\section*{Absolute reflectance from the V-W geometry: optical constants of a Mo film on Si}

\subsection*{Two paths that differ by the sample}

A V-W reflectometer compares two beam paths that share the source, the detector and one auxiliary mirror. Let the sample plane be horizontal and let the beam come down at the angle $\theta$ from its normal.

\begin{itemize}
\item \textbf{V configuration.} The sample is removed. The beam crosses the empty sample plane, meets the auxiliary mirror at a depth $h$ below it, and returns through the plane to the detector.
\item \textbf{W configuration.} The sample lies in the plane. The mirror faces down at the height $h$ above it. The beam meets the sample, the mirror and the sample again, and then leaves for the detector.
\end{itemize}

Reflecting the lower part of the V path in the sample plane gives the middle part of the W path. This reflection preserves lengths and angles. Both paths therefore have the same length, the same angle of incidence at the mirror and the same exit ray. The two sample spots are a distance $2h\tan\theta$ apart. With $h=10$ mm and $\theta=70^\circ$, both given, this is 54.9 mm.

The premises for the signals are a linear detector, constant source power, a laterally uniform film, and light that is purely s or purely p polarised. The mirror is hit at the same place in both configurations and has the reflectance $R_m$. Let $D$ be the dark reading and $G$ the product of source power, detector gain and the losses of all fixed optics. Then
\begin{equation}
V-D=G R_m,\qquad W-D=G R_m R^2 .
\end{equation}
Division removes $G$ and $R_m$:
\begin{equation}
\rho=\frac{W-D}{V-D}=R^2,\qquad R=\sqrt{\rho}.
\end{equation}
No reference sample of known reflectance enters, so $R$ is absolute. If the two spots had different reflectances $R_1$ and $R_2$, the ratio would be $R_1R_2$ and $\sqrt\rho$ would be their geometric mean.

Differentiating $\ln R=\tfrac12\ln\rho$ gives, to first order,
\begin{equation}
\frac{\delta R}{R}=\frac12\,\frac{\delta\rho}{\rho}.
\end{equation}

\subsection*{The data}

The film is Mo on Si, with a given thickness of $d=200$ nm, measured at the wavelength $\lambda=633$ nm. The readings below were made for this exercise and are rounded to a tenth of a millivolt. Each polarisation has its own dark reading.

\begin{center}
\begin{tabular}{lccc}
\hline
Polarisation & $V$ (mV) & $W$ (mV) & $D$ (mV)\\
\hline
s & 4012.6 & 2734.5 & 2.3\\
p & 3874.9 & 192.6 & 2.1\\
\hline
\end{tabular}
\end{center}

Each reading has an assumed standard uncertainty $\sigma=0.5$ mV, which includes rounding. The errors of the six readings are taken as independent.

\textbf{Task.} Find the refractive index $n$ and the extinction coefficient $k$ of the film, with their uncertainties.

\subsection*{Step 1: from signals to reflectances}

The square roots of the two net signal ratios are
\begin{equation}
R_s=0.8254,\qquad R_p=0.2218.
\end{equation}

Write $w=W-D$ and $v=V-D$. The dark reading enters both net signals, so their errors are correlated. Differentiating $\ln R=\tfrac12(\ln w-\ln v)$ with respect to the three readings themselves accounts for this:
\begin{equation}
\frac{\delta R}{R}=\frac12\left[\frac{\delta W}{w}-\frac{\delta V}{v}-\left(\frac1w-\frac1v\right)\delta D\right].
\end{equation}
For independent readings the variances add. The relative standard uncertainty of $R$ is
\begin{equation}
u=\frac{\sigma}{2}\sqrt{\frac1{w^2}+\frac1{v^2}+\left(\frac1w-\frac1v\right)^2}.
\end{equation}
It amounts to $u_s=0.0114$\,\% for s and $u_p=0.181$\,\% for p polarisation. The p value is larger because its W signal is smaller: the sample reflectance enters that signal squared.

\subsection*{Step 2: a model of the film}

The ambient has index 1. The film is smooth, isotropic, nonmagnetic and bare, and light returning from the Mo/Si interface is left out at first. With the time factor $e^{-i\omega t}$, the complex index is $N=n+ik$ with $n,k>0$. Define
\begin{equation}
C=\cos\theta,\qquad t=\sin\theta\tan\theta,\qquad q=\sqrt{N^2-\sin^2\theta}=a+ib,
\end{equation}
with $a,b>0$. The Fresnel amplitudes are
\begin{equation}
r_s=\frac{C-q}{C+q},\qquad r_p=\frac{N^2C-q}{N^2C+q}.
\end{equation}
Insert $N^2=q^2+\sin^2\theta$ into $r_p$. The numerator becomes $C(q^2-q/C+\sin^2\theta)$. Its roots in $q$ are $C$ and $t$, since $C+t=1/C$ and $Ct=\sin^2\theta$. The denominator has the same form with $q\to-q$, so
\begin{equation}
r_p=\frac{(q-C)(q-t)}{(q+C)(q+t)}.
\end{equation}
The reflectances follow as
\begin{equation}
R_s=\frac{(a-C)^2+b^2}{(a+C)^2+b^2},\qquad
Q\equiv\frac{R_p}{R_s}=\frac{(a-t)^2+b^2}{(a+t)^2+b^2}.
\end{equation}

\subsection*{Step 3: inversion in closed form}

Introduce
\begin{equation}
S=\frac{1+R_s}{1-R_s},\qquad P=\frac{1+Q}{1-Q}.
\end{equation}
The two reflectance equations then become
\begin{equation}
a^2+b^2+C^2=2aCS,\qquad a^2+b^2+t^2=2atP .
\end{equation}
Each is a circle in the $(a,b)$ plane. Subtracting the first from the second removes $b$. With $t^2-C^2=\tan^2\theta-1$, the result is
\begin{equation}
a=\frac{\tan^2\theta-1}{2\Delta},\qquad \Delta=tP-CS .
\end{equation}
The first circle then gives
\begin{equation}
b=\sqrt{2aCS-C^2-a^2},\qquad n+ik=\sqrt{(a+ib)^2+\sin^2\theta}.
\end{equation}
The positive root for $b$ is the one that lets the wave decay into the film.

At $\theta=45^\circ$ one has $t=C$. Then $Q=R_s$, hence $R_p=R_s^2$, and the two circles coincide. The second polarisation adds no equation there, and $n$ and $k$ cannot be separated. The angle used here avoids this case.

The data give $a=3.625$ and $b=3.559$, and from these
\begin{equation}
n=3.688,\qquad k=3.4988.
\end{equation}
Putting these values, before rounding, back into the original Fresnel formulas returns both measured reflectances.

\subsection*{Step 4: how the errors carry through}

Let $x=\delta R_s/R_s$ and $y=\delta R_p/R_p$. Since $\delta Q/Q=y-x$,
\begin{equation}
\delta S=g_Sx,\quad g_S=\frac{2R_s}{(1-R_s)^2};\qquad
\delta P=g_P(y-x),\quad g_P=\frac{2Q}{(1-Q)^2}.
\end{equation}
Differentiating $a$ at fixed angle, and then the first circle, gives
\begin{equation}
\delta a=-\frac{a}{\Delta}\left(t\,\delta P-C\,\delta S\right),\qquad
\delta b=\frac{(CS-a)\,\delta a+aC\,\delta S}{b}.
\end{equation}
From $N^2=q^2+\sin^2\theta$ follows $N\,\delta N=q\,\delta q$, so
\begin{equation}
\delta n+i\,\delta k=\frac{q}{N}\left(\delta a+i\,\delta b\right).
\end{equation}
These relations are linear in $x$ and $y$. Write them as $\delta n=n_sx+n_py$ and $\delta k=k_sx+k_py$. The errors $x$ and $y$ come from different readings and are independent, so
\begin{equation}
u_n^2=n_s^2u_s^2+n_p^2u_p^2,\qquad u_k^2=k_s^2u_s^2+k_p^2u_p^2,
\end{equation}
\begin{equation}
\operatorname{cov}(n,k)=n_sk_su_s^2+n_pk_pu_p^2 .
\end{equation}

The magnitudes of the separate contributions are:

\begin{center}
\begin{tabular}{lcc}
\hline
Source & in $n$ & in $k$\\
\hline
$R_s$ & 0.00966 & 0.00219\\
$R_p$ & 0.01886 & 0.00006\\
\hline
\end{tabular}
\end{center}

The inferred parameters with standard uncertainties are therefore
\begin{equation}
n=3.688\pm 0.021,\qquad k=3.4988\pm 0.0022,
\end{equation}
with the correlation coefficient $0.48$.

The larger part of the uncertainty in $n$ comes from $R_p$. In $k$, the part from $R_p$ is less than a tenth of that from $R_s$. An error in $R_p$ alone moves the solution along the s circle, where $\delta b=(CS-a)\,\delta a/b$. Here $CS=3.576$ lies close to $a=3.625$: the solution sits near the top of that circle, where $b$ is stationary. The resulting change of $k$ is
\begin{equation}
\delta k=\operatorname{Re}\!\left(\frac{q}{N}\right)\delta b+\operatorname{Im}\!\left(\frac{q}{N}\right)\delta a .
\end{equation}
Its two terms have opposite signs, and their sum is smaller in magnitude than half of either term.

The s circle is compared here with the circles that $Q$ gives for the measured $R_p$ and for values 5\,% lower and higher, with $R_s$ and $\theta=70^\circ$ held fixed. The crossing point moves far in $a$ but little in $b$, because it stays near the flat top of the s circle.

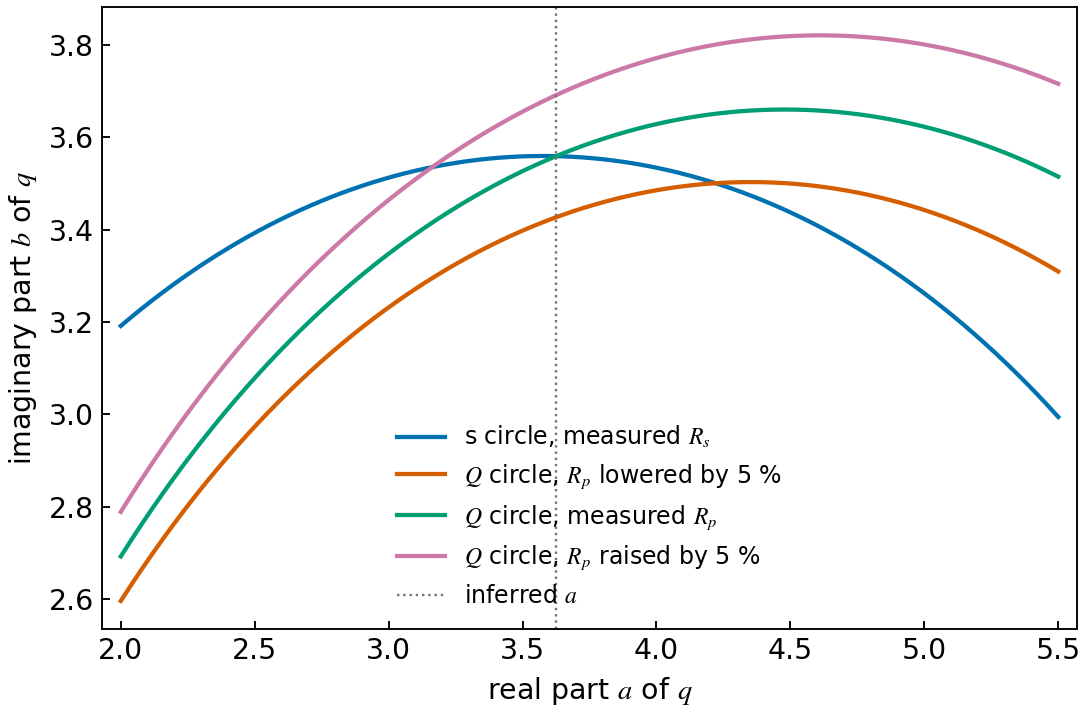

The formulas also show what the angle does. Since $\Delta=(\tan^2\theta-1)/(2a)$, the response of $a$ to an error in $R_p$ alone is
\begin{equation}
\delta a=-\frac{2a^2\,t\,g_P}{\tan^2\theta-1}\,y .
\end{equation}
For a fixed absorbing film it grows without bound as $\theta\to45^\circ$. The factor one half gained in the V-W ratio does not prevent this amplification.

The linear step can be tested on the data. Raising $\ln R_p$ by $u_p$ and repeating the full inversion changes $n$ by $-0.0188$, while the linear formula gives $-0.0189$.

\subsection*{Step 5: checking the premises}

\textbf{Opacity.} Let $r_0$ be the amplitude for the bare thick film, $r_1$ that of the Mo/Si interface seen from the film, and $B$ the factor for one round trip through the film. The reflection amplitude with the substrate included is
\begin{equation}
r=\frac{r_0+r_1B}{1+r_0r_1B},\qquad
r-r_0=\frac{r_1B(1-r_0^2)}{1+r_0r_1B},\qquad |B|=e^{-4\pi bd/\lambda}.
\end{equation}
Take $|r_0|$, $|r_1|$ and $|r|$ to be at most 1. Then $|r-r_0|\le 2|B|/(1-|B|)$, and the reflectance shifts by at most
\begin{equation}
\left||r|^2-|r_0|^2\right|\le\frac{4|B|}{1-|B|}.
\end{equation}
With the inferred $b$ this bound is 2.9 parts per million, less than a tenth of the standard uncertainty of either reflectance. The opaque-film model is consistent with its own result.

\textbf{Polarisation.} Suppose that a fraction $f$ of the V signal were s polarised and the rest p polarised. The ratio would be $fR_s^2+(1-f)R_p^2$, and
\begin{equation}
fR_s^2+(1-f)R_p^2-\left[fR_s+(1-f)R_p\right]^2=f(1-f)(R_s-R_p)^2 .
\end{equation}
The square root of the ratio would then exceed the mean reflectance whenever $0<f<1$ and $R_s\ne R_p$. For $f=1/2$ the present film would show 0.604 in place of the mean 0.524.

\subsection*{Step 6: using the result at normal incidence}

In the W path at normal incidence the mirror would stand in the incoming beam. The inferred constants give the reflectance there instead:
\begin{equation}
R_0=\frac{(n-1)^2+k^2}{(n+1)^2+k^2}.
\end{equation}
Its derivatives are
\begin{equation}
\frac{\partial R_0}{\partial n}=\frac{4(n^2-k^2-1)}{[(n+1)^2+k^2]^2},\qquad
\frac{\partial R_0}{\partial k}=\frac{8nk}{[(n+1)^2+k^2]^2}.
\end{equation}
Because $n$ and $k$ are correlated, the variance contains their covariance:
\begin{equation}
u_0^2=\left(\frac{\partial R_0}{\partial n}\right)^2u_n^2+\left(\frac{\partial R_0}{\partial k}\right)^2u_k^2+2\,\frac{\partial R_0}{\partial n}\frac{\partial R_0}{\partial k}\operatorname{cov}(n,k).
\end{equation}
The result is $R_0=0.5689\pm 0.0002$. Like $n$ and $k$, it belongs to the exercise data and the stated film model.